# Bandwidth limit of a zone-plate array writer

A zone-plate array writer divides a collimated laser beam among many identical zone plates, each of which focuses its share to one spot on a substrate. The distance to the substrate is set for one design wavelength. We derive how far the wavelength may depart from that value before the spots leave the depth of focus. At each prompt marked **Predict**, write down an answer before reading on.

## Premises and conventions

1. **Wave.** Light is a scalar wave with time factor $e^{-i\omega t}$, vacuum wavelength $\lambda$ and frequency $\nu=c/\lambda$. It arrives as a plane wave of unit amplitude at normal incidence. The refractive index between plate and substrate is 1.
2. **Plate.** Each plate is a thin, lossless phase screen of radius $R$, opaque outside that radius. It has $N\ge 2$ half-period zones, the central disc and each ring counting as one zone. Its transmission $t$ is $+1$ on the central disc and alternates between $-1$ and $+1$ from zone to zone, at every wavelength considered.
3. **Array.** Each spot is formed by its own plate. Light from neighbouring plates is left out.
4. **Propagation.** We use the Fresnel approximation: the distance from a point at radius $r$ on the plate to the axial point at distance $z$ is taken as $z+r^2/(2z)$ in the phase and as $z$ in the amplitude.
5. **Spectrum.** The exposure averages over many beat periods, so components of different frequency add in intensity.
6. **Substrate.** The plate is designed for wavelength $\lambda_0$ and focal length $f_0$. The substrate lies at $z=f_0$ unless another position is stated.

Step 8 relaxes the fixed phase step of premise 2 and the approximation of premise 4.

The numerical aperture is defined by its paraxial design value, $\mathrm{NA}=R/f_0$. The wavelength offset is $\Delta\lambda=\lambda-\lambda_0$. With $\nu_0=c/\lambda_0$, the fractional frequency offset is

$$\eta=\frac{\nu-\nu_0}{\nu_0}=\frac{\lambda_0}{\lambda}-1=-\frac{\Delta\lambda}{\lambda}. \tag{1}$$

The denominator in the last form is the actual wavelength $\lambda$.

## Step 1. Place the zones

A half-period zone is a region across which the path to the design focus grows by $\lambda_0/2$.

> **Predict.** How does the radius of the $n$th zone boundary grow with $n$?

By premise 4, the path from radius $r$ exceeds the axial path by $r^2/(2f_0)$. Setting this excess equal to $n\lambda_0/2$ gives

$$r_n^2=n\lambda_0 f_0,\qquad n=0,1,\dots,N. \tag{2}$$

The radii grow as $\sqrt n$. The last boundary is the rim, so $R^2=N\lambda_0f_0$, and division by $f_0^2$ gives

$$\mathrm{NA}^2=\frac{N\lambda_0}{f_0}. \tag{3}$$

Equation (2) suggests the coordinate $s=r^2/(\lambda_0f_0)$, which runs from 0 at the centre to $N$ at the rim. In this coordinate every zone has unit width, and $t(s)=(-1)^n$ for $n<s<n+1$. The product $\lambda_0f_0$ is fixed by the pattern: it stays the same when the illuminating wavelength changes.

## Step 2. Find the focal length at another wavelength

> **Predict.** Does a longer wavelength focus nearer to the plate or farther from it?

Inside the aperture $t(s)$ is a square wave of period 2, so it has the Fourier series

$$t(s)=\sum_m c_m e^{-i\pi m s},\qquad c_m=\frac12\int_0^2 t(s)\,e^{i\pi m s}\,ds .$$

The mean $c_0$ is zero. For $m\ne0$, split the integral at $s=1$:

$$c_m=\frac12\left[\int_0^1e^{i\pi ms}ds-\int_1^2e^{i\pi ms}ds\right]=\frac{(-1)^m-1}{i\pi m}.$$

The even coefficients vanish, and the odd ones are $c_m=2i/(\pi m)$.

A wave of wavelength $\lambda$ converging to a point at distance $f$ has, in the plane of the plate, the phase factor $\exp[-i\pi r^2/(\lambda f)]$, since this factor cancels the phase of the excess path $r^2/(2f)$. Order $m$ of the plate has the factor $\exp[-i\pi m r^2/(\lambda_0f_0)]$. The two agree when $\lambda f=\lambda_0f_0/m$. We take the order $m=1$ as the writing beam. Its focal length is

$$f(\lambda)=\frac{\lambda_0f_0}{\lambda}, \tag{4}$$

and by equation (1) its focus is displaced from the design plane by

$$f(\lambda)-f_0=f_0\,\eta=-f_0\,\frac{\Delta\lambda}{\lambda}. \tag{5}$$

A longer wavelength focuses nearer to the plate. Equation (5) follows from equation (4) without an expansion in $\Delta\lambda$.

## Step 3. Turn the displacement into a phase error

> **Predict.** The field on the axis depends on both $\lambda$ and $z$. Can the two be combined into a single variable?

With the common factor $e^{2\pi iz/\lambda}$ removed, the Fresnel diffraction integral on the axis is

$$U=\frac{1}{i\lambda z}\int_0^R t\,\exp\!\left(\frac{i\pi r^2}{\lambda z}\right)2\pi r\,dr .$$

Substitute $r^2=\lambda_0f_0s$, so that $2\pi r\,dr=\pi\lambda_0f_0\,ds$. Then

$$U=-i\pi b\int_0^N t(s)\,e^{i\pi bs}\,ds,\qquad b=\frac{\lambda_0f_0}{\lambda z}=\frac{f(\lambda)}{z}. \tag{6}$$

Wavelength and distance enter through the single number $b$. A change of wavelength therefore acts on the axial field in the same way as a displacement of the substrate that produces the same $b$. Define the fractional defocus

$$\varepsilon=b-1=\frac{f(\lambda)-z}{z}. \tag{7}$$

To isolate the writing beam, replace $t(s)$ in equation (6) by its term $c_1e^{-i\pi s}$:

$$U_1=2b\int_0^N e^{i\pi\varepsilon s}\,ds .$$

At $\varepsilon=0$ all parts of the aperture contribute in phase. Otherwise each zone adds a phase $\pi\varepsilon$, and the contribution from the rim differs in phase from that of the centre by

$$\Phi=\pi N\varepsilon . \tag{8}$$

The corresponding path error is $W=\lambda\Phi/(2\pi)$. Since $R^2=N\lambda f(\lambda)$, it can be written as

$$W=\frac{R^2}{2}\left(\frac1z-\frac1{f(\lambda)}\right).$$

This is the separation, at the rim, between a wavefront centred on the substrate and the wavefront centred on the actual focus.

## Step 4. Define the depth of focus

We adopt Rayleigh's quarter-wave criterion as the tolerance: a spot is in focus when $|W|\le\lambda/4$, that is, when $|\Phi|\le\pi/2$.

> **Predict.** What distance between focus and substrate does this allow? Express it first through $N$ and then through NA.

Equations (7) and (8) turn the criterion into

$$|\varepsilon|\le\frac1{2N},\qquad\text{or}\qquad |f(\lambda)-z|\le\frac{z}{2N}. \tag{9}$$

With the substrate at $z=f_0$, the focus may lie on either side of it by a distance up to $f_0/(2N)$. Equation (3) gives $f_0/N=\lambda_0/\mathrm{NA}^2$, so this distance is

$$\delta=\frac{f_0}{2N}=\frac{\lambda_0}{2\,\mathrm{NA}^2}. \tag{10}$$

The depth of focus is $\pm\delta$, and its full extent is $2\delta$.

## Step 5. Obtain the bandwidth limit

> **Predict.** Two plates have the same number of zones, but one has twice the focal length of the other. Which tolerates the larger fractional wavelength offset?

The focus stays within the depth of focus when $|f(\lambda)-f_0|\le\delta$. Insert equation (5) on the left and equation (10) on the right:

$$f_0\,\frac{|\Delta\lambda|}{\lambda}\le\frac{f_0}{2N}.$$

The focal length cancels, so the two plates tolerate the same fractional offset. Each step is reversible, and under the premises listed above we have

$$\boxed{\;|f(\lambda)-f_0|\le\frac{\lambda_0}{2\,\mathrm{NA}^2}\quad\Longleftrightarrow\quad\frac{|\Delta\lambda|}{\lambda}\le\frac1{2N}\;} \tag{11}$$

In frequency the condition is $|\eta|\le1/(2N)$: a band centred on $\nu_0$ with full width $\nu_0/N$. To find its ends in wavelength, solve $\lambda_0/\lambda=1\pm1/(2N)$ for $\lambda$:

$$-\frac{\lambda_0}{2N+1}\le\Delta\lambda\le\frac{\lambda_0}{2N-1}. \tag{12}$$

The full width is $4N\lambda_0/(4N^2-1)$. To leading order in $1/N$, the allowed offset is $\pm\lambda_0/(2N)$ and the full width is $\lambda_0/N$.

> **Predict.** What happens to the band if NA is doubled at fixed $f_0$ and $\lambda_0$?

By equation (3) the number of zones is multiplied by four, so the frequency band shrinks to a quarter of its width. The same trade can be expressed through the outer zone width, defined as $w=dr_n/dn$ at $n=N$. Equation (2) gives $w=R/(2N)=\lambda_0/(2\,\mathrm{NA})$, and hence

$$\frac1{2N}=\frac{w}{R}=\frac{\lambda_0}{2f_0\,\mathrm{NA}^2}.$$

To make the outer zones finer while keeping the bandwidth, the radius of the plate must shrink in proportion to $w$ and its focal length in proportion to $w^2$.

## Step 6. Find the intensity at the limit

> **Predict.** At the edge of the band, has the axial intensity fallen to zero, to one half, or by less than one half?

Return to equation (6) with the whole transmission $t(s)$, so that all diffraction orders are included. The zone between $s=n$ and $s=n+1$ contributes

$$-i\pi b\,(-1)^n\int_n^{n+1}e^{i\pi bs}\,ds=(-1)^ne^{i\pi bn}\left(1-e^{i\pi b}\right).$$

Since $e^{i\pi b}=-e^{i\pi\varepsilon}$, the sum over the zones is a geometric series:

$$U=\left(1+e^{i\pi\varepsilon}\right)\sum_{n=0}^{N-1}e^{i\pi\varepsilon n}.$$

The first factor has modulus $2|\cos(\pi\varepsilon/2)|$, and the series has modulus $|\sin(\pi N\varepsilon/2)/\sin(\pi\varepsilon/2)|$. At $\varepsilon=0$ the field is $2N$ and the intensity is $4N^2$ times the incident intensity. The axial intensity relative to this design value is

$$S(\varepsilon)=\frac{|U|^2}{4N^2}=\left[\frac{\sin(\pi N\varepsilon/2)}{N\tan(\pi\varepsilon/2)}\right]^2. \tag{13}$$

On the design plane $\varepsilon=\eta$. At either end of the band the sine has modulus $\sin(\pi/4)=1/\sqrt2$, so

$$S_{\rm edge}=\frac{1}{2N^2\tan^2[\pi/(4N)]}\;\longrightarrow\;\frac{8}{\pi^2}\qquad(N\to\infty).$$

The limiting value is 0.811, a loss of less than one half. The first zero of equation (13) lies at $|\varepsilon|=2/N$, four times as far out. Equation (11) thus marks a chosen tolerance on a smooth curve.

The edge value is also the lowest value within the band. Apart from a phase factor, the geometric series equals the sum of the terms $\cos[\pi\varepsilon(n-(N-1)/2)]$. Within the band each argument is smaller than $\pi/4$ in magnitude, so each term is positive and does not increase with $|\varepsilon|$. The same holds for $\cos(\pi\varepsilon/2)$. By premise 5, any spectrum confined to the band therefore gives a relative axial intensity of at least $S_{\rm edge}$.

> **Predict.** A source fills the band with uniform power per unit frequency. Is its relative axial intensity nearer to $S_{\rm edge}$ or to 1?

Put $x=\pi N\eta/2$. For $N\to\infty$ at fixed $x$, equation (13) becomes $\sin^2x/x^2$, and the band is $|x|\le\pi/4$. Integration by parts gives the mean

$$\bar S=\frac4\pi\int_0^{\pi/4}\frac{\sin^2x}{x^2}\,dx=\frac4\pi\left[\operatorname{Si}\!\left(\frac\pi2\right)-\frac2\pi\right],$$

where $\operatorname{Si}(y)=\int_0^y(\sin u/u)\,du$. Its value is 0.935, which is nearer to 1.

## Step 7. Allow for refocusing and for gap errors

> **Predict.** Moving the substrate can correct the offset of a single spectral line. Can it also correct a spread of frequencies?

A single line is brought to $\varepsilon=0$ by choosing $z=f(\lambda)$. For a spectrum extending from $\nu_1$ to $\nu_2$, write $b=\nu f_0/(\nu_0z)$. Changing $z$ multiplies all values of $b$ by the same factor and leaves the ratio of the largest to the smallest at $\nu_2/\nu_1$. Condition (9) requires every $b$ to lie between $1-1/(2N)$ and $1+1/(2N)$. A suitable $z$ therefore exists if and only if

$$\frac{\nu_2}{\nu_1}\le\frac{2N+1}{2N-1},\qquad\text{that is,}\qquad\frac{\nu_2-\nu_1}{\bar\nu}\le\frac1N,$$

with $\bar\nu=(\nu_1+\nu_2)/2$. Refocusing moves the centre of the band but leaves its fractional width unchanged.

Now let the gap differ from plate to plate in the array, with $z=f_0(1+\gamma)$ and $|\gamma|\le\gamma_m<1$. Equation (7) becomes

$$\varepsilon=\frac{1+\eta}{1+\gamma}-1=\frac{\eta-\gamma}{1+\gamma}. \tag{14}$$

> **Predict.** If the spectrum covers $|\eta|\le\eta_m$, which combination of frequency and gap is the worst?

The defocus rises with $\eta$ and falls with $\gamma$. Its extremes are therefore $(\eta_m+\gamma_m)/(1-\gamma_m)$ and $-(\eta_m+\gamma_m)/(1+\gamma_m)$. The first has the larger magnitude: it pairs the highest frequency, which focuses farthest away, with the smallest gap. Applying condition (9) to it gives

$$\eta_m\le\frac1{2N}-\gamma_m\left(1+\frac1{2N}\right). \tag{15}$$

Gap errors and wavelength offsets draw on the same allowance.

## Step 8. Relax two premises

> **Predict.** If the phase step between zones departs from $\pi$, does the focus move?

Let alternate zones transmit $1$ and $e^{i\varphi}$. Inside the aperture this transmission equals

$$\frac{1+e^{i\varphi}}{2}+\frac{1-e^{i\varphi}}{2}\,t(s).$$

The first term is undiffracted light. The second is the original square wave times a constant, so the focal length (4) and the rim phase (8) are unchanged, while the first-order power is multiplied by $\sin^2(\varphi/2)$. For a relief whose optical path step is $\lambda_0/2$ at every wavelength, $\varphi=\pi(1+\eta)$ and this factor is $\cos^2(\pi\eta/2)$.

> **Predict.** Is $\mathrm{NA}^2\ll1$ enough to justify the zone radii (2)?

By Taylor's theorem, the distance $L=\sqrt{r^2+z^2}$ falls short of $z+r^2/(2z)$ by at most $r^4/(8z^3)$. At the rim, for the design wavelength and distance, this bounds the omitted phase by

$$\frac{2\pi}{\lambda_0}\,\frac{R^4}{8f_0^3}=\frac\pi4\,N\,\mathrm{NA}^2. \tag{16}$$

The radii (2) thus call for the stronger condition $N\,\mathrm{NA}^2\ll1$. We can remove it by placing the boundaries according to the unexpanded distance, $\sqrt{r_n^2+f_0^2}=f_0+n\lambda_0/2$, which gives

$$r_n^2=n\lambda_0f_0+\frac{n^2\lambda_0^2}{4}. \tag{17}$$

For this corrected plate the rim path to the design focus exceeds the axial path by $N\lambda_0/2$. At wavelength $\lambda$ that excess is a phase $\pi N\lambda_0/\lambda$, of which the first order of the plate cancels $\pi N$. The remainder is $\Phi=\pi N\eta$, as before, and the quarter-wave criterion again gives $|\Delta\lambda|/\lambda\le1/(2N)$.

To find the depth of focus of the corrected plate, let $\theta$ be the angle between the rim ray and the axis, so that $\cos\theta=f_0/(f_0+N\lambda_0/2)$. The rim's excess path $L-z$ changes with $z$ at the rate $\cos\theta-1$. To first order in the displacement, a quarter-wave error is reached at

$$\delta'=\frac{\lambda_0}{4(1-\cos\theta)}=\frac{f_0}{2N}+\frac{\lambda_0}{4}=\delta\left(1+\frac{\mathrm{NA}^2}{2}\right),$$

where equation (3) is kept as the definition of NA. For the corrected plate, $\mathrm{NA}^2\ll1$ is enough to recover the depth (10).

The axial field of this plate follows from the first Rayleigh–Sommerfeld integral for a thin screen. With $k=2\pi/\lambda$ and the integral taken over the aperture,

$$U_{\rm RS}=\int t\,\frac{z}{L^2}\left(\frac1L-ik\right)e^{ikL}\,r\,dr .$$

Because $r\,dr=L\,dL$, the integrand is $-t$ times the differential of $ze^{ikL}/L$. Integrating zone by zone, with $L_n=\sqrt{r_n^2+z^2}$, gives

$$U_{\rm RS}=z\sum_{n=0}^{N-1}(-1)^n\left[\frac{e^{ikL_n}}{L_n}-\frac{e^{ikL_{n+1}}}{L_{n+1}}\right]. \tag{18}$$

We write $S_{\rm RS}$ for $|U_{\rm RS}|^2$ divided by its value at $\lambda=\lambda_0$, $z=f_0$.

## Numerical illustration

A model writer uses a diode laser and phase plates with 100 zones, designed for 400 nm. Assume a focal length of 4 mm. Equations (2), (3) and (10) give a radius of 400 µm, a numerical aperture of 0.100 and a depth of focus of ±20 µm. The outer zone width is 2 µm.

The bound (16) is 0.785 rad, half the quarter-wave allowance, so we give the plates the corrected radii (17). Their depth of focus is ±20.1 µm.

> **Predict.** Estimate the allowed wavelength offset. Does it depend on the assumed focal length?

The limit $1/(2N)$ is 0.50 %, whatever the focal length. By equation (12), $\Delta\lambda$ may range from −1.99 nm to +2.01 nm. The full band is 4.00 nm wide, or 7.49 THz in frequency. At its ends, the wavelength-dependent phase step of Step 8 would remove a fraction 6.2 × 10⁻⁵ of the first-order power; the table below keeps the step at $\pi$.

Assume that the laser spectrum is confined to a full width of 1 nm and that its centre lies 1.2 nm above the design wavelength. Assume also that the gaps across the array vary by ±5 µm about $f_0$.

> **Predict.** Is the whole spectrum in focus for a plate at the design gap? Is it in focus for every plate of the array?

The whole spectrum lies on the long-wavelength side of $\lambda_0$, so the worst case pairs its longest wavelength with the largest gap. In the table, the defocus, $\Phi$ and $S$ come from equations (4), (8), (13) and (14), and $S_{\rm RS}$ comes from equation (18).

| Case | $\Delta\lambda$ (nm) | $f(\lambda)-z$ (µm) | $\Phi/\pi$ | $S$ | $S_{\rm RS}$ |
|---|---|---|---|---|---|
| Short end of the band, design gap | −1.99 | 20 | 0.500 | 0.8105 | 0.8105 |
| Long end of the band, design gap | 2.01 | −20 | −0.500 | 0.8105 | 0.8105 |
| Longest laser wavelength, design gap | 1.70 | −16.9 | −0.423 | 0.8611 | 0.8611 |
| Longest laser wavelength, largest gap | 1.70 | −21.9 | −0.548 | 0.7765 | 0.7769 |

The last two columns agree closely. At the design gap the model laser satisfies $|\Phi|\le\pi/2$ over its whole spectrum. At the largest gap its longest wavelength violates the criterion.

Step 6 gave the axial intensity (13), plotted here against $\Delta\lambda$ for $N$ = 100 and $\lambda_0$ = 400 nm, at the design gap of 4 mm and at gaps 5 µm larger and smaller. At the design gap the curve crosses $S_{\rm edge}$ = 0.811 at the two ends of the band (12) and reaches zero only about four times as far out. The largest gap shifts the curve by about 0.5 nm toward shorter wavelengths and the smallest gap by about as much toward longer ones, so the range in which all three curves stay above $S_{\rm edge}$ is narrower than the band.

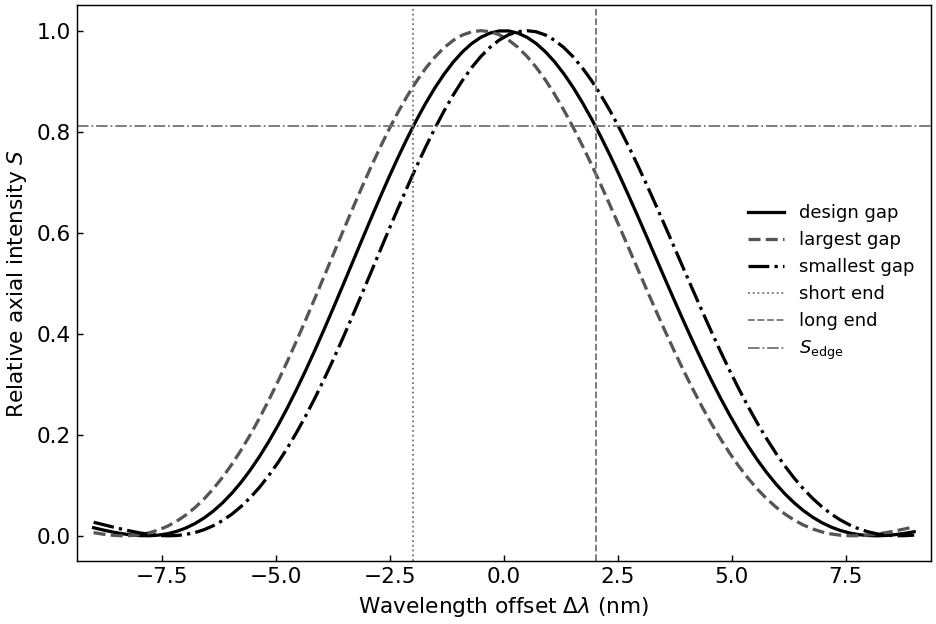

With the assumed gap variation, equation (15) reduces the allowed fractional offset from 0.50 % to 0.374 %. If the same spectrum is centred on 400 nm, its largest fractional offset is 0.125 %. This is below the reduced limit, so every plate of the model array then keeps the whole spectrum within the depth of focus.